## Negative effective correlation energy of the silicon vacancy

Two electrons in the same vacancy orbital repel each other, but they also distort the lattice together. The relaxation energy grows as the square of the force, so the second electron gains more from relaxation than the first. When this extra gain exceeds the repulsion, the singly occupied state V⁺ is not the ground state at any Fermi level.

### Premises and conventions

The vacancy has a filled, inert $a_1$ level and a threefold degenerate $t_2$ level. With $N$ electrons in $t_2$, the charge states are

- $N=0$: V⁺⁺,
- $N=1$: V⁺,
- $N=2$: V⁰.

The $t_2$ orbitals transform as $x,y,z$ under the tetrahedral group. Their occupations are $n_j=n_{j\uparrow}+n_{j\downarrow}$, with $j=x,y,z$ and $N=\sum_j n_j$. The model rests on four premises.

1. An electron in $t_2$ has energy $\varepsilon$ in the undistorted lattice, measured from the valence-band edge.
2. The repulsion is $U$ for two electrons in the same orbital and $U'\ge 0$ for two electrons in different orbitals. It depends on the occupations alone.
3. The electrons couple linearly to one twofold degenerate tetragonal mode $\mathbf Q=(Q_1,Q_2)$ of symmetry $E$.
4. The mode is harmonic, with stiffness $K>0$ and effective mass $M$ that are the same for all three charge states.

The form of the coupling follows from symmetry. A product of two different orbitals, such as $xy$, belongs to $T_2$, so it cannot couple linearly to an $E$ mode. The coupling is therefore diagonal in the orbitals. The diagonal products contain the $E$ pair $2z^2-x^2-y^2$ and $\sqrt3(x^2-y^2)$. The coefficients of $x^2$, $y^2$ and $z^2$ in this pair, divided by two, give the directions of the forces:

$$
\mathbf u_x=\left(-\tfrac12,\tfrac{\sqrt3}{2}\right),\qquad
\mathbf u_y=\left(-\tfrac12,-\tfrac{\sqrt3}{2}\right),\qquad
\mathbf u_z=(1,0).
$$

These are unit vectors with $\mathbf u_i\cdot\mathbf u_j=-\tfrac12$ for $i\ne j$. The sign of $\mathbf Q$ is chosen so that the force per electron, $F$, is positive. The Hamiltonian is

$$
H=\frac12\frac{\mathbf P^2}{M}+\frac K2\mathbf Q^2-F\sum_j n_j\,\mathbf u_j\cdot\mathbf Q+\varepsilon N+U\sum_j n_{j\uparrow}n_{j\downarrow}+U'\sum_{i<j}n_in_j .
$$

### Relaxation at fixed occupation

Every $n_{j\sigma}$ commutes with $H$, so the lattice problem can be solved separately for each set of occupations. Let $\mathbf f=F\sum_j n_j\mathbf u_j$ be the total force. Completing the square gives

$$
\frac K2\mathbf Q^2-\mathbf f\cdot\mathbf Q=\frac K2\left(\mathbf Q-\frac{\mathbf f}{K}\right)^2-\frac12\frac{\mathbf f^2}{K}.
$$

The oscillator is displaced to $\mathbf f/K$ and its energy is lowered by $\tfrac{1}{2}\mathbf f^2/K$. Its frequency $\omega=\sqrt{K/M}$ does not change. The zero-point energy of the two components is $\hbar\omega$ for every occupation, and it is absorbed in the common energy origin.

From the scalar products of the unit vectors,

$$
\mathbf f^2=F^2\left(n_x^2+n_y^2+n_z^2-n_xn_y-n_yn_z-n_zn_x\right).
$$

This leaves four cases:

| Occupation | $\mathbf f^2$ | Relaxed energy |
|---|---|---|
| empty | $0$ | $0$ |
| one electron | $F^2$ | $\varepsilon-\tfrac{1}{2}F^2/K$ |
| two in the same orbital | $4F^2$ | $2\varepsilon+U-2F^2/K$ |
| two in different orbitals | $F^2$ | $2\varepsilon+U'-\tfrac{1}{2}F^2/K$ |

The pair in the same orbital is the lower two-electron state if

$$
U-U'<\frac32\frac{F^2}{K}.
$$

If $F^2/K>U$, this condition is met, because $U-U'\le U<F^2/K<\tfrac{3}{2}F^2/K$.

### The effective correlation energy

Let $E_N$ be the lowest relaxed energy with $N$ electrons in $t_2$. Under the pairing condition,

$$
E_0=0,\qquad E_1=\varepsilon-\frac12\frac{F^2}{K},\qquad E_2=2\varepsilon+U-\frac{2F^2}{K}.
$$

The effective correlation energy is the energy change of the reaction $\mathrm V^++\mathrm V^+\to\mathrm V^{++}+\mathrm V^0$ between separated vacancies:

$$
U_{\rm eff}=E_0+E_2-2E_1
=\left(2\varepsilon+U-\frac{2F^2}{K}\right)-\left(2\varepsilon-\frac{F^2}{K}\right)
=U-\frac{F^2}{K}.
$$

The orbital energy $\varepsilon$ cancels. The reaction releases energy when $F^2/K>U$.

### Why V⁺ is not the ground state

Let the vacancy exchange electrons with a reservoir at Fermi level $\mu$, measured from the valence-band edge. At zero temperature the stable charge state minimises $G_N=E_N-N\mu$. The terms in $\mu$ cancel in the combination

$$
G_0+G_2-2G_1=U_{\rm eff}.
$$

The smaller of two numbers does not exceed their mean. Hence, for $U_{\rm eff}<0$,

$$
\min(G_0,G_2)\le\frac{G_0+G_2}{2}=G_1+\frac{U_{\rm eff}}2<G_1 .
$$

This holds for every $\mu$, so V⁺ is never the ground state.

The same result appears in the order of the levels. Let $\mu_{++/+}$ and $\mu_{+/0}$ be the Fermi levels at which neighbouring charge states have equal energy:

$$
\mu_{++/+}=E_1-E_0=\varepsilon-\frac12\frac{F^2}{K},\qquad
\mu_{+/0}=E_2-E_1=\varepsilon+U-\frac32\frac{F^2}{K}.
$$

Their difference is $\mu_{+/0}-\mu_{++/+}=U_{\rm eff}$. For negative $U_{\rm eff}$ the level for the second electron lies below the level for the first. The ground state then changes directly from V⁺⁺ to V⁰ at

$$
\mu^*=\frac{E_2-E_0}{2}=\varepsilon+\frac U2-\frac{F^2}{K}.
$$

### A bound on V⁺ in thermal equilibrium

At temperature $T$, let $p_N$ be the equilibrium probability of $N$ electrons and $\beta=1/k_BT$. The oscillator contributes the same partition function to every occupation, so it cancels from the probabilities. There is one empty state. One electron has three orbitals and two spins, hence six states. Two electrons have three states in the same orbital and twelve in different orbitals. Omitting the last twelve from the denominator can only raise the ratio of V⁺ to the other charge states:

$$
\frac{p_1}{1-p_1}\le
\frac{6e^{\beta(\mu-E_1)}}{e^{-\beta E_0}+3e^{\beta(2\mu-E_2)}} .
$$

The arithmetic mean of the two terms in the denominator is at least their geometric mean, so the denominator is at least $2\sqrt3\,e^{\beta\mu-\beta(E_0+E_2)/2}$. Therefore

$$
p_1\le\frac{p_1}{1-p_1}\le\sqrt3\,\exp\left(\frac{U_{\rm eff}}{2k_BT}\right)
$$

at every Fermi level.

### Illustration: V⁺ under light at 20 K

Take a model silicon vacancy with assumed parameters $F=$ 1.2 eV/Å, $K=$ 4 eV/Å², $U=$ 0.3 eV, $U'=$ 0.2 eV and $\varepsilon=$ 0.3 eV. The band gap is set to the compiled value for silicon, 1.12 eV at 300 K (Wing 2021), and is assumed to be the same at 20 K.

The relaxation term is $F^2/K=$ 0.360 eV, which exceeds $U$. The effective correlation energy is

$$U_{\rm eff}=U-\frac{F^2}{K},$$

with the value −0.0600 eV. The levels are $\mu_{++/+}=$ 0.120 eV and $\mu_{+/0}=$ 0.0600 eV, in inverted order. The ground state changes from V⁺⁺ to V⁰ at $\mu^*=$ 0.0900 eV. In equilibrium the fraction of vacancies in the state V⁺ is at most 4.8 × 10⁻⁸, whatever the Fermi level.

The level for the second electron, $\mu_{+/0}$, falls faster with increasing relaxation term $F^2/K$ than the level for the first, $\mu_{++/+}$. Both are plotted with $\varepsilon=$ 0.3 eV, $U=$ 0.3 eV and $U'=$ 0.2 eV held fixed. They cross at $F^2/K=U$, and the model vacancy lies beyond the crossing, where their order is inverted.

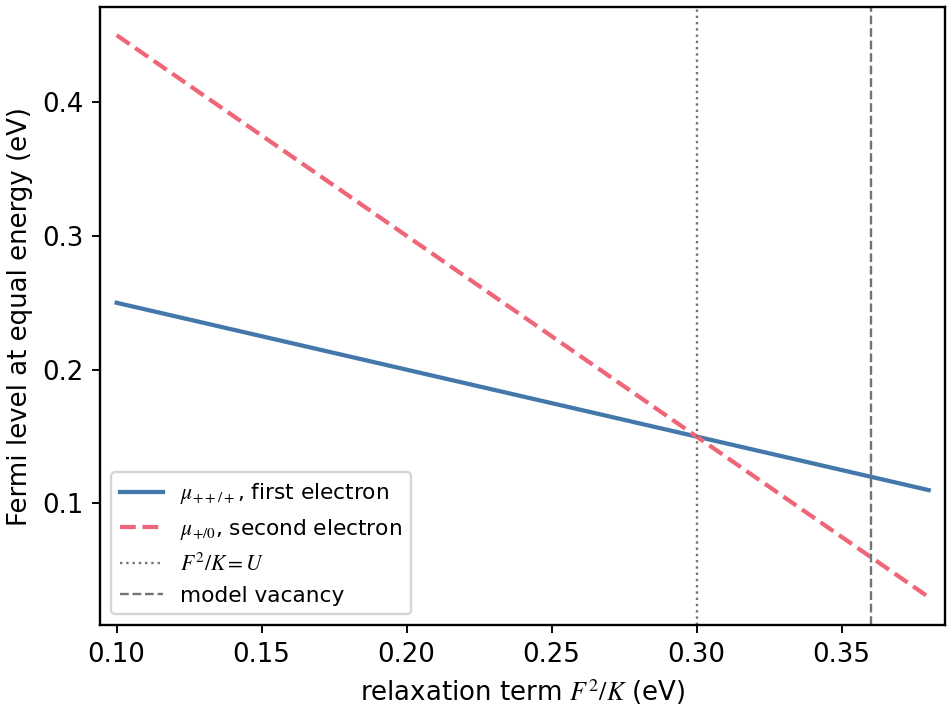

An isolated V⁺ nevertheless cannot lower its energy by exchanging one electron with a filled valence band or an empty conduction band:

- Taking an electron from the valence band, which forms V⁰ and a hole, costs at least $E_2-E_1=$ 0.0600 eV.
- Giving an electron to the conduction band, which forms V⁺⁺, costs at least $E_g-(E_1-E_0)=$ 1 eV.

Both costs are positive. V⁺ is thus metastable: a single exchange with these bands needs energy, although the conversion of two V⁺ into V⁺⁺ and V⁰ releases 0.0600 eV.

Light supplies free electrons and holes, which change the charge state by capture. Let $c_0$ and $c_1$ be the rates per vacancy of electron capture by V⁺⁺ and V⁺, and let $h_1$ and $h_2$ be the rates of hole capture by V⁺ and V⁰. The model leaves out thermal emission and direct transfer between vacancies. In the steady state,

$$
c_0p_0=h_1p_1,\qquad c_1p_1=h_2p_2,\qquad p_0+p_1+p_2=1,
$$

where $p_N$ now denotes the steady-state fractions. Substituting $p_0$ and $p_2$ into the normalisation gives

$$
p_1=\frac{1}{1+h_1/c_0+c_1/h_2}.
$$

For assumed rates $c_0=$ 4000 s⁻¹, $c_1=$ 2000 s⁻¹, $h_1=$ 1000 s⁻¹ and $h_2=$ 2000 s⁻¹, the fraction of V⁺ is 0.444. This exceeds the equilibrium bound: in the model, light maintains a population of V⁺ even though V⁺ is not the ground state at any Fermi level.